\section*{Premises and conventions}

I want the rate at which a mobile point defect is lost to voids, dislocations, grain boundaries and foil surfaces when the material around each of these is itself absorbing. My premises are these.

\begin{itemize}
\item One mobile species diffuses with a uniform, isotropic diffusivity $D$. It is generated uniformly at a rate $G$ per unit volume, and the state is steady. There is no drift and no mutual recombination.
\item $c$ is the concentration in excess of the value held at the sink surfaces. Every sink surface absorbs perfectly, so $c=0$ there.
\item Sinks that I do not resolve are smeared into a uniform medium which removes defects at the rate $Dk^2c$ per unit volume, with constant $k>0$.
\end{itemize}

Conservation of defects in the medium then reads
\begin{equation}
D\nabla^2c-Dk^2c+G=0 .
\label{eq:diff}
\end{equation}
Where the gradients vanish, generation balances absorption and
\begin{equation}
c=c_\infty=\frac{G}{Dk^2}.
\label{eq:cinf}
\end{equation}

The sink strength $k_j^2$ of a sink class $j$ is defined by writing its loss rate per unit volume as $Dk_j^2$ times a reference concentration. For voids and dislocations in an extended medium I take $c_\infty$ as the reference. For a foil or a grain, which has no far field, I take the volume average $\bar c$. Each $k_j^2$ has the dimension of an inverse area.

It pays to work with the relative depletion
\begin{equation}
\psi=1-\frac{c}{c_\infty}.
\end{equation}
Substituting $c=c_\infty(1-\psi)$ into \eqref{eq:diff} gives $-Dc_\infty\nabla^2\psi-Dk^2c_\infty+Dk^2c_\infty\psi+G=0$. The second and fourth terms cancel by \eqref{eq:cinf}, which leaves
\begin{equation}
\nabla^2\psi=k^2\psi,\qquad \psi=1\ \text{on every resolved sink surface}.
\label{eq:psi}
\end{equation}
All four geometries are solutions of this one problem.

\section*{Voids}

Take a void of radius $R$ centred at the origin. With spherical symmetry, $\nabla^2\psi=r^{-1}(r\psi)''$, so \eqref{eq:psi} becomes $(r\psi)''=k^2(r\psi)$. Its general solution is $r\psi=Ae^{-kr}+Be^{kr}$. The far field requires $\psi\to0$, hence $B=0$, and $\psi(R)=1$ fixes $A$:
\begin{equation}
\psi=\frac{R}{r}\,e^{-k(r-R)} .
\end{equation}
The slope at the surface is $\psi'(R)=-(1/R+k)$. The current into the void is the area times $D\,c'(R)=-Dc_\infty\psi'(R)$:
\begin{equation}
I_v=4\pi R^2Dc_\infty\left(\frac1R+k\right)=4\pi RDc_\infty(1+kR).
\end{equation}
With $N$ voids per unit volume the loss rate is $NI_v$, and division by $Dc_\infty$ gives
\begin{equation}
\boxed{k_v^2=4\pi RN(1+kR).}
\label{eq:void}
\end{equation}
For $k\to0$ this reduces to $4\pi RN$. The factor $1+kR$ arises because absorption in the medium confines the depleted zone and so steepens the gradient at the void.

\section*{Straight dislocations}

A straight dislocation is modelled as an absorbing cylinder of capture radius $r_0$. With $r$ now the distance from the line, \eqref{eq:psi} reads
\begin{equation}
\psi''+\frac1r\psi'=k^2\psi ,
\end{equation}
which is the modified Bessel equation of order zero in the variable $kr$. Its solutions are $I_0(kr)$, which grows without bound, and $K_0(kr)$, which decays. The far field excludes the first, and $\psi(r_0)=1$ normalises the second:
\begin{equation}
\psi=\frac{K_0(kr)}{K_0(kr_0)} .
\end{equation}
Here $K_0$ and $K_1$ are modified Bessel functions of the second kind. Since $K_0'=-K_1$, the current into unit length of line is
\begin{equation}
I_d=-2\pi r_0Dc_\infty\psi'(r_0)=2\pi Dc_\infty\,\frac{kr_0K_1(kr_0)}{K_0(kr_0)} .
\end{equation}
For a line length $\rho$ per unit volume, I multiply by $\rho$ and divide by $Dc_\infty$:
\begin{equation}
\boxed{k_d^2=2\pi\rho\,\frac{kr_0K_1(kr_0)}{K_0(kr_0)} .}
\label{eq:disl}
\end{equation}
As $x\to0$, $xK_1(x)\to1$ and $K_0(x)=\ln(2/x)-\gamma+o(1)$, with $\gamma$ Euler's constant. Therefore
\begin{equation}
k_d^2\simeq\frac{2\pi\rho}{\ln(2/kr_0)-\gamma}\simeq\frac{2\pi\rho}{\ln(1/kr_0)}\qquad(kr_0\to0).
\label{eq:log}
\end{equation}
The second form keeps the leading logarithm. The ratio of the two forms tends to one because the constant $\ln2-\gamma$ stays fixed while the logarithm diverges.

\section*{Closing the medium}

When the medium consists of these same voids and dislocations, $k^2$ is not free. Far from any one sink, the total loss rate is $D(k_v^2+k_d^2)c_\infty$, and by \eqref{eq:cinf} it must equal $G=Dk^2c_\infty$. So
\begin{equation}
k^2=4\pi RN(1+kR)+2\pi\rho\,\frac{kr_0K_1(kr_0)}{K_0(kr_0)} .
\label{eq:self}
\end{equation}
I need to know that this has one positive root. Dividing the right-hand side by $k^2$ gives
\begin{equation}
h(k)=4\pi RN\left(\frac1{k^2}+\frac Rk\right)+\frac{2\pi\rho r_0}{k}\,\frac{K_1(kr_0)}{K_0(kr_0)} .
\end{equation}
From $K_0(x)=\int_0^\infty e^{-x\cosh t}\,dt$ and $K_1=-K_0'$, the ratio $K_1/K_0$ is the mean of $\cosh t$ under the weight $e^{-x\cosh t}$. Its derivative with respect to $x$ is minus the variance of $\cosh t$, which is negative. Every term of $h$ is thus positive and decreasing. Moreover $h\to\infty$ as $k\to0$ and $h\to0$ as $k\to\infty$, so $h(k)=1$ has exactly one positive solution.

\section*{Bounded bodies: the balance}

Now let the medium fill a body of volume $V$ whose whole boundary absorbs. Here $k^2$ counts the interior sinks and leaves out the boundary. I take it to be uniform right up to the boundary. Let $S$ be the loss rate to the boundary per unit volume of the body. Averaging \eqref{eq:diff} over $V$ and using the divergence theorem gives
\begin{equation}
G=S+Dk^2\bar c .
\end{equation}
With $f=S/G$, the fraction of defects that reach the boundary, this says $\bar c=c_\infty(1-f)$. The definition of the boundary sink strength then yields
\begin{equation}
k_s^2=\frac{S}{D\bar c}=\frac{fG}{Dc_\infty(1-f)}=k^2\,\frac{f}{1-f},
\qquad f=\frac{k_s^2}{k^2+k_s^2}.
\label{eq:frac}
\end{equation}
The second relation shows that, with $\bar c$ as reference, boundary and interior strengths add. What remains is $f$. The outward flux density is $-D\,\partial c/\partial n=Dc_\infty\,\partial\psi/\partial n$, so
\begin{equation}
f=\frac{1}{k^2V}\oint\frac{\partial\psi}{\partial n}\,dA .
\label{eq:f}
\end{equation}

\section*{Foil}

A foil of thickness $L$, laterally unbounded, occupies $-L/2<x<L/2$. The solution of $\psi''=k^2\psi$ that is even and equals one on both faces is
\begin{equation}
\psi=\frac{\cosh kx}{\cosh u},\qquad u=\frac{kL}{2}.
\end{equation}
The outward slope on each face is $k\tanh u$. Two faces of area $A$ bound the volume $AL$, so \eqref{eq:f} gives
\begin{equation}
f=\frac{2k\tanh u}{k^2L}=\frac{\tanh u}{u}.
\label{eq:ffoil}
\end{equation}
Inserting this in \eqref{eq:frac} and dividing numerator and denominator by $f$,
\begin{equation}
\boxed{k_s^2=\frac{k^2}{u\coth u-1}=\frac{k^2}{(kL/2)\coth(kL/2)-1}.}
\label{eq:foil}
\end{equation}

For the limits I expand
\begin{equation}
u\cosh u-\sinh u=\sum_{n\ge1}\frac{2n}{(2n+1)!}\,u^{2n+1}=\frac{u^3}{3}+\frac{u^5}{30}+\dots
\end{equation}
and divide by $\sinh u=u+u^3/6+\dots$, which gives
\begin{equation}
u\coth u-1=\frac{u^2}{3}-\frac{u^4}{45}+O(u^6).
\label{eq:small}
\end{equation}
For $kL\to0$ the first term gives $k_s^2\to3k^2/u^2=12/L^2$. For $kL\to\infty$, $\coth u\to1$ and $k_s^2\simeq k^2/u=2k/L$.

Both limiting forms are lower bounds at every finite $u>0$. For the first, comparing coefficients gives
\begin{equation}
\frac{u^2}{3}\sinh u-(u\cosh u-\sinh u)=\sum_{n\ge2}\frac{4n(n-1)}{3\,(2n+1)!}\,u^{2n+1}>0 ,
\label{eq:bound}
\end{equation}
so $u\coth u-1<u^2/3$ and $k_s^2>12/L^2$. For the second, $\coth u-1=2/(e^{2u}-1)<1/u$ because $e^{2u}-1>2u$. Hence $u\coth u-1<u$ and $k_s^2>2k/L$.

$kL$ is varied in the plot of $k_s^2L^2$ from \eqref{eq:foil}, shown with the limiting forms $12$ and $2kL$; in these scaled variables no other parameter enters. The full result stays above both forms and approaches the first for small $kL$ and the second for large $kL$. Where the two forms cross, at $kL=6$, both equal $12$ while the full result is 17.9.

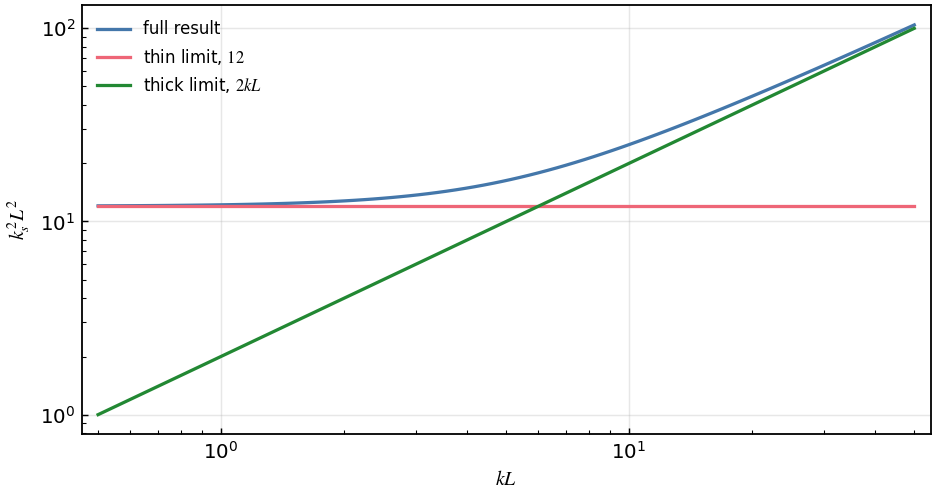

\section*{Spherical grains}

For a grain of radius $R_g$ with an absorbing boundary, $r\psi$ again obeys $(r\psi)''=k^2(r\psi)$. Now $\psi$ must stay finite at the centre, which selects $\sinh kr$:
\begin{equation}
\psi=\frac{R_g\sinh kr}{r\sinh kR_g}.
\end{equation}
With $y=kR_g$, the slope at the boundary is $\psi'(R_g)=(y\coth y-1)/R_g$. The ratio of area to volume is $3/R_g$, so \eqref{eq:f} gives
\begin{equation}
f=\frac{3(y\coth y-1)}{y^2},
\end{equation}
and \eqref{eq:frac} becomes
\begin{equation}
\boxed{k_g^2=k^2\,\frac{3(y\coth y-1)}{y^2-3(y\coth y-1)} .}
\end{equation}
The denominator is positive by \eqref{eq:bound}.

For $y\to0$ the quadratic terms in the denominator cancel, so the quartic term of \eqref{eq:small} is needed. The numerator tends to $y^2$ and the denominator to $y^4/15$, which gives
\begin{equation}
k_g^2\to\frac{15k^2}{y^2}=\frac{15}{R_g^2}\qquad(kR_g\to0).
\end{equation}
For $y\to\infty$ the numerator grows as $3y$ and the denominator as $y^2$, so
\begin{equation}
k_g^2\simeq\frac{3k^2}{y}=\frac{3k}{R_g}\qquad(kR_g\to\infty).
\end{equation}

\section*{Numbers for a copper foil}

I take a copper foil of thickness $L=100$ nm, thinned for transmission electron microscopy. I give it an assumed damage structure: dislocation density $\rho=0.001$ nm$^{-2}$, capture radius $r_0=1$ nm, void radius $R=2$ nm and void density $N=0.0001$ nm$^{-3}$. The diffusivity and the generation rate have cancelled from every sink strength, so no material constant of copper enters. The numbers below belong to this model structure.

The mean spacings $N^{-1/3}=21.5$ nm and $\rho^{-1/2}=31.6$ nm are both less than a third of $L$. I treat the interior as a uniform medium and use for it the $k$ of the extended material.

Solving \eqref{eq:self} numerically gives $k^{-1}=14.0$ nm, hence $u=kL/2=3.58$. In units of $L^{-2}$ the interior strengths are
\begin{equation}
k_d^2L^2=22.6,\qquad k_v^2L^2=28.7,\qquad k^2L^2=51.3.
\end{equation}
The void factor is $1+kR=1.14$. The leading-logarithm form in \eqref{eq:log} would give $23.8$ in place of the first value.

For the two faces, \eqref{eq:foil} gives
\begin{equation}
k_s^2L^2=19.8,
\end{equation}
above both limiting forms, $12$ and $2kL=14.3$, as the bounds require. By \eqref{eq:ffoil} the fraction of defects lost at the faces is
\begin{equation}
f=\frac{\tanh u}{u}=0.279.
\end{equation}
The remaining defects divide between dislocations and voids in the ratio $k_d^2:k_v^2$, which puts $0.318$ of all defects at dislocations and $0.404$ at voids. Had I used $12/L^2$ for the faces with the same $k$, \eqref{eq:frac} would have given a surface fraction of $0.189$. In this foil the interior sinks therefore raise the sink strength of the surfaces while taking more than half of the defects themselves.